# Margin comments on Anscombe's square-root transform for Poisson counts

**The statement.** Let $X$ be a Poisson count with mean $m$, and let $c\ge 0$ be a fixed constant. Put

$$Y=2\sqrt{X+c},\qquad V=\operatorname{Var}(Y).$$

For $c=3/8$,

$$V=1+\frac{1}{16m^2}+O(m^{-3}),$$

and $3/8$ is the one value of $c$ for which the term in $1/m$ vanishes.

**Conventions.** The symbol $O(\cdot)$ refers to $m\to\infty$ at fixed $c$. The symbol $\mathrm E$ denotes expectation. Throughout,

$$M=m+c,\qquad t=X-m,\qquad \varepsilon=\frac{1}{4M},\qquad \mu_k=\mathrm E[t^k].$$

The one premise about the data is that $X$ has probabilities $p_x=e^{-m}m^x/x!$ for $x=0,1,2,\dots$

## Comment 1. "Take twice the square root"

The form of the transform comes from a first-order argument. Near $m$, a smooth function $g$ is replaced by its tangent, $g(X)\approx g(m)+g'(m)\,t$. The variance of the tangent is $g'(m)^2\,m$, because a Poisson count has variance $m$.

Setting this variance to 1 for every $m$ gives $g'(m)=m^{-1/2}$ for an increasing $g$, and integration gives $g(m)=2\sqrt m$ plus a constant. This selects the square root and the factor 2. It says nothing about $c$, since $2\sqrt{m+c}$ and $2\sqrt m$ have slopes that agree to leading order.

The argument serves to choose the candidate. The proof below does not rely on it, and it delivers the limit $V\to1$ again as its leading term.

## Comment 2. "Compute the variance"

Half of the work disappears if the variance is written as a second moment minus a squared mean. The square of $Y$ contains no root:

$$\mathrm E[Y^2]=4\,\mathrm E[X+c]=4M .$$

Hence

$$V=4M-4\left(\mathrm E\sqrt{X+c}\right)^2 .$$

Now factor out $\sqrt M$. Since $X+c=M+t=M(1+4\varepsilon t)$,

$$\mathrm E\sqrt{X+c}=\sqrt M\,S,\qquad S=\mathrm E\sqrt{1+4\varepsilon t},$$

and therefore, with $4M=1/\varepsilon$,

$$V=\frac{1-S^2}{\varepsilon}.$$

This identity holds for every $m>0$. It also fixes the accuracy that is needed. Division by $\varepsilon$ costs one order, so a variance correct through $\varepsilon^2$ requires $S$ correct through $\varepsilon^3$.

## Comment 3. "Insert the Poisson moments"

The central moments follow from a recursion. The derivative of a Poisson probability with respect to its mean is

$$\frac{dp_x}{dm}=p_x\left(\frac{x}{m}-1\right)=\frac{x-m}{m}\,p_x .$$

Differentiate $\mu_k=\sum_x (x-m)^k p_x$ term by term. This is allowed: after the binomial $(x-m)^k$ is expanded, the sum is a finite combination of powers of $m$, the factor $e^{-m}$, and power series $\sum_x x^j m^x/x!$ with infinite radius of convergence. The result is

$$\frac{d\mu_k}{dm}=-k\,\mu_{k-1}+\frac{\mu_{k+1}}{m},$$

or

$$\mu_{k+1}=m\left(\frac{d\mu_k}{dm}+k\,\mu_{k-1}\right).$$

Starting from $\mu_0=1$ and $\mu_1=0$, successive steps give

$$\mu_2=m,\qquad \mu_3=m,\qquad \mu_4=3m^2+m,$$

$$\mu_5=10m^2+m,\qquad \mu_6=15m^3+25m^2+m .$$

The recursion also controls the moments that are not written out. Suppose $\mu_{k-1}$ and $\mu_k$ are polynomials of degree at most $\lfloor (k-1)/2\rfloor$ and $\lfloor k/2\rfloor$. Then $\mu_{k+1}$ has degree at most the larger of $\lfloor k/2\rfloor$ and $1+\lfloor (k-1)/2\rfloor$, which is $\lfloor (k+1)/2\rfloor$. By induction, $\mu_k=O(m^{\lfloor k/2\rfloor})$ for every $k$.

## Comment 4. "Expand the root"

With $z=\varepsilon t$ the root is $\sqrt{1+4z}$, and the factor 4 makes all its Taylor coefficients integers in the range needed. Write the series as $\sum_k a_k z^k$. The binomial series gives $a_0=1$, $a_1=2$ and

$$\frac{a_{k+1}}{a_k}=\frac{4\left(\tfrac12-k\right)}{k+1}=-\frac{4k-2}{k+1}.$$

Consequently

$$\sqrt{1+4z}=1+2z-2z^2+4z^3-10z^4+28z^5-84z^6+a_7z^7+\dots$$

The moment $\mu_k$ enters $S$ with the factor $\varepsilon^k$. By Comment 3 the product $\mu_k\varepsilon^k$ is of order $\varepsilon^{k-\lfloor k/2\rfloor}=\varepsilon^{\lceil k/2\rceil}$. The terms $k=5$ and $k=6$ thus contribute at order $\varepsilon^3$ and must be kept, while $k=7$ starts at $\varepsilon^4$.

## Comment 5. "Take expectations term by term"

The Taylor series converges for $|z|<1/4$, but a Poisson count has no upper bound, so $z=\varepsilon t$ leaves this interval with positive probability. Integrating the infinite series term by term is therefore not justified. A finite Taylor polynomial with a bound valid on the whole range of $z$ closes the gap.

Let $P_7(z)$ be the Taylor polynomial through $z^7$. Since $X\ge0$, we have $1+4z=(X+c)/M\ge0$, so the range is $z\ge-1/4$. On this range consider

$$h(z)=\frac{\sqrt{1+4z}-P_7(z)}{z^8}.$$

Three facts bound it:

- Near $z=0$, Taylor's theorem gives a finite limit, so $h$ extends continuously through $z=0$.
- Elsewhere on $z\ge-1/4$, including the end point, $h$ is a continuous quotient.
- As $z\to\infty$, the numerator grows no faster than $z^7$, so $h(z)\to0$.

A continuous function on a closed half-line that has a finite limit at infinity is bounded. There is thus a number $K$, independent of $m$ and $c$, with

$$\left|\sqrt{1+4z}-P_7(z)\right|\le K z^8\qquad\text{for all } z\ge-\tfrac14 .$$

Taking expectations,

$$\left|S-\mathrm E[P_7(\varepsilon t)]\right|\le K\varepsilon^8\mu_8=O(\varepsilon^4),$$

because $\mu_8=O(m^4)$. The eighth power is chosen because it is even, so that its expectation is itself a central moment, and because that moment is small enough. The term $a_7\varepsilon^7\mu_7$ is also $O(\varepsilon^4)$. What remains is a finite sum:

$$S=1-2\varepsilon^2\mu_2+4\varepsilon^3\mu_3-10\varepsilon^4\mu_4+28\varepsilon^5\mu_5-84\varepsilon^6\mu_6+O(\varepsilon^4).$$

The linear term is absent because $\mu_1=0$.

## Comment 6. "Collect powers"

The moments contain $m$, while the expansion parameter contains $M=m+c$. The link is

$$m\varepsilon=(M-c)\varepsilon=\tfrac14-c\varepsilon .$$

Two examples show how it is used. For $k=2$,

$$-2\varepsilon^2 m=-2\varepsilon\left(\tfrac14-c\varepsilon\right)=-\tfrac12\varepsilon+2c\,\varepsilon^2 .$$

For $k=4$,

$$-10\varepsilon^4(3m^2+m)=-30\varepsilon^2\left(\tfrac14-c\varepsilon\right)^2-10\varepsilon^3\left(\tfrac14-c\varepsilon\right),$$

which contributes $-\tfrac{15}{8}$ at order $\varepsilon^2$ and $15c-\tfrac52$ at order $\varepsilon^3$. All contributions are listed here.

| Term | $\varepsilon$ | $\varepsilon^2$ | $\varepsilon^3$ |
|---|---|---|---|
| $k=2$ | $-1/2$ | $2c$ | $0$ |
| $k=3$ | $0$ | $1$ | $-4c$ |
| $k=4$ | $0$ | $-15/8$ | $15c-5/2$ |
| $k=5$ | $0$ | $0$ | $35/2$ |
| $k=6$ | $0$ | $0$ | $-315/16$ |
| Sum | $-1/2$ | $2c-7/8$ | $11c-75/16$ |

Therefore

$$S=1-\tfrac12\varepsilon+\left(2c-\tfrac78\right)\varepsilon^2+\left(11c-\tfrac{75}{16}\right)\varepsilon^3+O(\varepsilon^4).$$

## Comment 7. "Square and subtract"

The coefficients of $S^2$ are found order by order:

- At order $\varepsilon$: $2\left(-\tfrac12\right)=-1$.
- At order $\varepsilon^2$: $2\left(2c-\tfrac78\right)+\left(-\tfrac12\right)^2=4c-\tfrac32$.
- At order $\varepsilon^3$: $2\left(11c-\tfrac{75}{16}\right)+2\left(-\tfrac12\right)\left(2c-\tfrac78\right)=20c-\tfrac{17}{2}$.

Insertion in $V=(1-S^2)/\varepsilon$ gives

$$V=1+\left(\tfrac32-4c\right)\varepsilon+\left(\tfrac{17}{2}-20c\right)\varepsilon^2+O(\varepsilon^3).$$

The leading term is 1 for every $c$, which confirms the factor 2 of Comment 1.

## Comment 8. "Hence $c=3/8$"

The coefficient of $\varepsilon$ is linear in $c$ and has the single zero $c=3/8$. At this value the next coefficient is $\tfrac{17}{2}-\tfrac{15}{2}=1$, so

$$V=1+\varepsilon^2+O(\varepsilon^3)=1+\frac{1}{16\left(m+\tfrac38\right)^2}+O(m^{-3}).$$

Replacing $m+\tfrac38$ by $m$ in the denominator changes the term by $O(m^{-3})$. This proves

$$V=1+\frac{1}{16m^2}+O(m^{-3}).$$

For general $c$ the change from $M$ to $m$ must be made with more care, because the term in $1/M$ feeds the term in $1/m^2$. With $1/M=1/m-c/m^2+O(m^{-3})$,

$$V=1+\frac{3-8c}{8m}+\frac{32c^2-52c+17}{32m^2}+O(m^{-3}).$$

The plain root, $c=0$, has the first correction $+3/(8m)$. The shift $c=1/2$ has $-1/(8m)$. The value $3/8$ lies between them, where the sign changes.

## Comment 9. "A second-order expansion is enough"

It is not. Suppose the root is cut after $z^2$. Then $S$ is replaced by $1-\tfrac12\varepsilon+2c\,\varepsilon^2$, and the same steps give a variance whose term in $\varepsilon$ has the coefficient $-\left(4c+\tfrac14\right)$. This is negative for every $c\ge0$, so no admissible shift would remove it.

The missing pieces are the entries $1$ and $-15/8$ in the table of Comment 6. They come from the skewness and the fourth moment of the count, and they enter at the same order as $c$. The value $3/8$ is thus set by the shape of the Poisson distribution beyond its variance.

## Comment 10. "The variance is stabilised"

The result is a statement about large $m$. A simple bound shows that it cannot extend to $m\to0$. For $x\ge0$ we have $\sqrt{x+c}\le\sqrt x+\sqrt c$, hence $\left(\sqrt{x+c}-\sqrt c\right)^2\le x$. The variance is the smallest mean square deviation about any fixed number, so choosing the number $2\sqrt c$ gives

$$V\le 4\,\mathrm E\left[\left(\sqrt{X+c}-\sqrt c\right)^2\right]\le 4\,\mathrm E[X]=4m .$$

For $m<1/4$ the variance is below 1, and it tends to zero with $m$.

How large must the mean count be before the variance settles near 1? The plot shows $V$, summed from the Poisson probabilities, against $m$ for the fixed shifts $c=0$, $c=3/8$ and $c=1/2$. All three curves start near zero, but the one for $c=3/8$ lies close to 1 from a mean of a few counts onward, while the plain root overshoots and approaches 1 slowly from above, and $c=1/2$ approaches it from below.

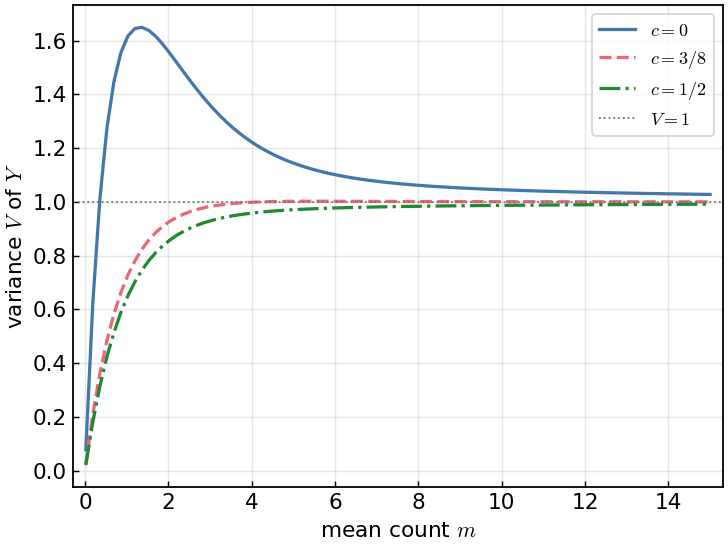

## Comment 11. "Transform back"

The identity of Comment 2 also yields the mean of $Y$ without a new expansion. For $c=3/8$,

$$(\mathrm E[Y])^2=4M-V=4m+\tfrac12-\frac{1}{16m^2}+O(m^{-3}).$$

Solving for the mean count,

$$m=\tfrac14(\mathrm E[Y])^2-\tfrac18+O(m^{-2}).$$

The algebraic inverse of the transform would subtract $3/8$ instead of $1/8$. Applied to $\mathrm E[Y]$, it returns $m-\tfrac14+O(m^{-2})$. The offset of $1/4$ is a quarter of the variance of $Y$, which the squared mean leaves out.

## Comment 12. Photon counts at an etch endpoint

Consider a model of optical emission endpoint detection. A detector counts photons from an emission line of an etch by-product in successive intervals of 50 ms. Counts in different intervals are independent and Poisson distributed. The assumed mean count per interval is $m_1=$ 40 while the film is being etched and $m_2=$ 25 after it has cleared. The change takes place at the boundary between two intervals.

The variances of the raw counts are $m_1$ and $m_2$, with the ratio 1.60. For the transformed counts with $c=3/8$, the excess $V-1$ is computed in two ways: from the Poisson probabilities, summed from $x=0$ to $x=$ 140, and from the term $1/(16m^2)$.

| State | $m$ | $V-1$, summed | $1/(16m^2)$ |
|---|---|---|---|
| Etching | 40 | 4.21 × 10⁻⁵ | 3.91 × 10⁻⁵ |
| Cleared | 25 | 1.13 × 10⁻⁴ | 1.00 × 10⁻⁴ |

In both rows the two values differ by less than $1/m^3$. One noise level, close to 1, therefore describes both states.

The means follow from Comment 11, with the remainder dropped:

$$\mathrm E[Y_i]\approx\sqrt{4m_i+\tfrac12-\frac{1}{16m_i^2}} .$$

They are 12.67 and 10.02, so clearing lowers the mean of $Y$ by $D=$ 2.64.

Now average $Y$ over $n$ successive intervals and place the alarm limit midway between the two means, at 11.35. The average has the standard deviation $\sqrt{V/n}$. The limit is to lie at least $k=$ 3 standard deviations from each mean. The cleared state has the larger variance $V_2$, and it sets the condition

$$\frac D2\ge k\sqrt{\frac{V_2}{n}},\qquad\text{or}\qquad n\ge\frac{4k^2V_2}{D^2}.$$

With $V_2=1+1/(16m_2^2)$ the right-hand side is 5.15, and the smallest whole number that satisfies the condition is $n=$ 6.

The one-sided Chebyshev inequality bounds the probability that an average lies on the wrong side of the limit by $1/(1+k^2)=$ 0.10. This holds for each average taken wholly within one state, without a normal approximation. After the film clears, the averaging window contains cleared-state counts alone once 300 ms have passed.